# Through-bond superexchange and the Closs relation for triplet transfer

A triplet excitation is a bound electron–hole pair with total spin 1. When it moves between two defects in an insulator, both carriers cross the bonds in between. We first find the coupling that carries one carrier across, then build the triplet coupling from four basis states.

## Model and conventions

Two identical closed-shell centres, a donor D and an acceptor A, sit in a model gate oxide. A chain of $N$ identical bridge units joins them. Neighbouring sites are a distance $a$ apart, so the centres are separated by $R=(N+1)a$. Each site has one empty orbital for the electron and one filled orbital for the hole, and the orbitals are orthonormal.

- A carrier has energy zero on D or A and energy $\Delta$ on a bridge unit. For either carrier, $\Delta$ is the cost of moving it onto the bridge.
- The hopping matrix element is $-t$ between bridge neighbours, and $-t_D$ and $-t_A$ on the two end links. The three parameters are positive, and $\Delta>2t$.
- The Hamiltonian does not depend on spin, so the triplet spin function factors out. The direct two-electron exchange integral between D and A is set to zero.

Subscripts $e$ and $h$ mark the electron and the hole. With equal end links, $t_D=t_A=g$, the eigenstates are even ($+$) or odd ($-$) under the reflection that swaps D and A. Two degenerate states coupled by $V$ shift by $\pm V$, so we define the coupling from the lowest pair of levels:

$$V=\tfrac12\,(E_+-E_-).$$

## One carrier: three and four sites

For $N=1$, the odd combination of D and A does not couple to the bridge, so $E_-=0$. The even combination couples to it with strength $-\sqrt2\,g$. Solving this $2\times2$ problem gives

$$V(1)=\frac{\Delta}{4}-\frac12\sqrt{\frac{\Delta^2}{4}+2g^2}\;\to\;-\frac{g^2}{\Delta}.\tag{1}$$

The arrow denotes the leading order in $g$. The centres are thus coupled through a level that lies above both of them. This is superexchange.

For $N=2$, the even and odd bridge combinations lie at $\Delta\mp t$. Each couples with strength $-g$ to the end combination of the same parity, so

$$E_\pm=\frac{\Delta\mp t}{2}-\sqrt{\frac{(\Delta\mp t)^2}{4}+g^2},\qquad V(2)\to-\frac{g^2t}{\Delta^2-t^2}.\tag{2}$$

For $t\ll\Delta$, the second unit multiplies the coupling by $t/\Delta$.

## One carrier: any bridge length

Let $H_B$ be the $N\times N$ Hamiltonian of the bridge. For $t_D,t_A\ll\Delta-2t$, second-order perturbation theory and the cofactor rule give

$$V=-t_Dt_A\,(H_B^{-1})_{1N}=-\frac{t_Dt_A\,t^{N-1}}{P_N},\qquad P_N=\det H_B .$$

Expanding the determinant along its first row gives $P_N=\Delta P_{N-1}-t^2P_{N-2}$, with $P_0=1$ and $P_1=\Delta$. Define $\kappa>0$ by $\Delta=2t\cosh\kappa$. The recurrence is then solved by $P_N=t^N\sinh[(N+1)\kappa]/\sinh\kappa$, and

$$V(N)=-\frac{t_Dt_A}{t}\,\frac{\sinh\kappa}{\sinh[(N+1)\kappa]}.\tag{3}$$

This reproduces the leading terms of (1) and (2). For $t/\Delta\to0$ at fixed $N$, the determinant tends to $\Delta^N$, which yields the McConnell formula:

$$V(N)\simeq-\frac{t_Dt_A}{\Delta}\left(\frac{t}{\Delta}\right)^{N-1}.\tag{4}$$

To obtain a rate, assume weak coupling, incoherent transfer and a $V$ that does not depend on the nuclear positions. Fermi's golden rule then gives $k=(2\pi/\hbar)V^2\rho$, where $\rho$ is the Franck–Condon-weighted density of final states. We take $\rho$ to be independent of $N$. Writing $k\propto e^{-\beta R}$ over one added unit defines the decay constant

$$\beta=\frac2a\ln\left|\frac{V(N)}{V(N+1)}\right| .\tag{5}$$

For long bridges, (3) gives $\beta=2\kappa/a$, while (4) gives

$$\beta\simeq\frac2a\ln\frac{\Delta}{t}.\tag{6}$$

Since $\Delta/t=e^{\kappa}+e^{-\kappa}$, the value (6) exceeds $2\kappa/a$ by $(2/a)\ln(1+e^{-2\kappa})$.

## Two carriers: four states

Now represent each carrier by its two end sites, coupled by $V_e$ or $V_h$ from (3) with $t_D=t_A=g$. Label a state by the electron's site followed by the hole's site. The local triplets $|DD\rangle$ and $|AA\rangle$ define the zero of energy. The charge-separated states $|AD\rangle$ and $|DA\rangle$ lie higher by the binding energy $U>0$, which we take to be independent of $N$. In this order of states,

$$H=\begin{pmatrix}0&0&V_e&V_h\\0&0&V_h&V_e\\V_e&V_h&U&0\\V_h&V_e&0&U\end{pmatrix}.$$

No matrix element joins the two triplets directly. The combination $|DD\rangle\pm|AA\rangle$ couples to $|AD\rangle\pm|DA\rangle$ with strength $V_e\pm V_h$ after normalisation. The lower level of each parity is therefore

$$E_\pm=\frac U2-W_\pm,\qquad W_\pm=\sqrt{\frac{U^2}{4}+(V_e\pm V_h)^2}.$$

Because $W_+^2-W_-^2=4V_eV_h$, the triplet–triplet coupling is

$$V_{TT}=-\frac{2V_eV_h}{S},\qquad S=W_++W_- .\tag{7}$$

Equation (7) solves the four-state model without approximation. It shows that blocking either carrier blocks the triplet. For $|V_e|,|V_h|\ll U$, the denominator tends to $U$, so

$$V_{TT}\simeq-\frac{2V_eV_h}{U}.\tag{8}$$

The factor 2 counts the two orders of passage, electron first or hole first. Inserting (7) into (5) gives

$$\beta_{TT}=\beta_e+\beta_h+\frac2a\ln\frac{S(N+1)}{S(N)}.\tag{9}$$

Both one-carrier couplings vanish as the bridge lengthens, so the last term tends to zero. What remains is the Closs relation:

$$\beta_{TT}=\beta_e+\beta_h .\tag{10}$$

In terms of rates, (8) and the golden rule give

$$k_{TT}=\frac{2\hbar}{\pi U^2}\,\frac{\rho_{TT}}{\rho_e\rho_h}\,k_ek_h .$$

## Keeping all configurations

The four-state model omits configurations with a carrier on the bridge. To test it, keep all $(N+2)^2$ placements of the pair on the chain. Let each carrier hop as before, and lower the energy by $U$ when both occupy D or both occupy A. Call this the full model.

For $N=1$, the transfer takes four hops, which can occur in six orders. Measured from the local triplet, an electron on the bridge costs $\delta_e=\Delta_e+U$, a hole costs $\delta_h=\Delta_h+U$, and both together cost $\Delta_e+\Delta_h+U$. Two orders pass through a charge-separated state, and four pass through the doubly occupied bridge. Their sum, to fourth order in $g$, is

$$V_{TT}=-g^4\left[\frac{2}{U\delta_e\delta_h}+\frac{(1/\delta_e+1/\delta_h)^2}{\Delta_e+\Delta_h+U}\right].\tag{11}$$

For $U\ll\Delta_e,\Delta_h$, this reduces to (8).

## Numbers

All parameters are assumed, and the results belong to the model. The gaps are $\Delta_e$ = 2 eV and $\Delta_h$ = 3 eV. Both carriers have $t$ = 0.5 eV and $g$ = 0.2 eV. The binding energy is $U$ = 0.2 eV and the spacing is $a$ = 0.3 nm.

For the electron, the closed forms (1) and (2) give $|V_e|$ = 19.6 meV and 5.15 meV. The McConnell formula gives 20 meV and 5 meV.

The table lists coupling magnitudes in meV. Its last column is half the gap between the two lowest eigenvalues of the full model, found numerically.

| $N$ | $V_e$, (3) | $V_h$, (3) | $V_{TT}$, (7) | $V_{TT}$, (8) | $V_{TT}$, full model |
|---|---|---|---|---|---|
| 1 | 20 | 13.3 | 2.59 | 2.67 | 2.36 |
| 2 | 5.33 | 2.29 | 0.122 | 0.122 | 0.0994 |
| 3 | 1.43 | 0.392 | 0.00560 | 0.00560 | 0.00411 |
| 4 | 0.383 | 0.0673 | 2.58 × 10⁻⁴ | 2.58 × 10⁻⁴ | 1.69 × 10⁻⁴ |

The decay constants follow, in nm⁻¹. The first two rows use (10) for $\beta_{TT}$. The last two apply (5) separately to each coupling, from $N=3$ to $N=4$.

| Method | $\beta_e$ | $\beta_h$ | $\beta_{TT}$ |
|---|---|---|---|
| Logarithmic form (6) | 9.24 | 11.95 | 21.19 |
| Long bridge, $2\kappa/a$ | 8.78 | 11.75 | 20.53 |
| Equations (3) and (7) | 8.78 | 11.75 | 20.53 |
| Diagonalised chains and full model | 8.86 | 11.78 | 21.25 |

On a long bridge, each added unit divides the electron rate by 13.9 and the hole rate by 34.0. In the four-state model it divides the triplet rate by their product, 473.

## Comparison with the general statement

The general statement is that $V_{TT}\propto V_eV_h$ with a coefficient independent of distance, so that the decay constants add. In the four-state model the coefficient is $-2/S$, and the last term of (9) measures the departure from additivity. That term is −0.17 nm⁻¹ for the step from one to two units and −6.8 × 10⁻⁴ nm⁻¹ for the step from three to four.

In the full model, the ratio of $V_{TT}$ to the four-state value falls from 0.91 at $N=1$ to 0.66 at $N=4$. Over the last step, $\beta_{TT}$ exceeds $\beta_e+\beta_h$ by 2.9 percent. With the smaller assumed values $g$ = 0.01 eV and $U$ = 0.002 eV, the ratio at $N=2$ rises from 0.82 to 0.998.

The Closs relation thus follows in the four-state model for weak end links, $g\ll\Delta_e-2t$ and $g\ll\Delta_h-2t$, for $|V_e|,|V_h|\ll U$, and for a binding energy and Franck–Condon factors that do not change with bridge length.

The triplet coupling falls more steeply with bridge length than either one-carrier coupling, and on a logarithmic scale its four-state slope is very nearly the sum of their slopes. The curves show (3) and (7), continued between integer values of $N$, for $\Delta_e$ = 2 eV, $\Delta_h$ = 3 eV, $t$ = 0.5 eV, $g$ = 0.2 eV and $U$ = 0.2 eV. The points of the full model lie just below the four-state curve and fall slightly faster.

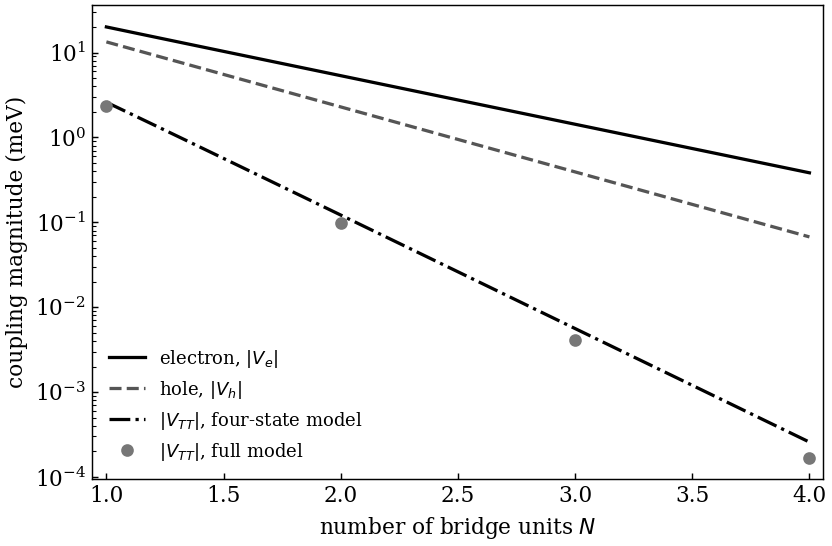

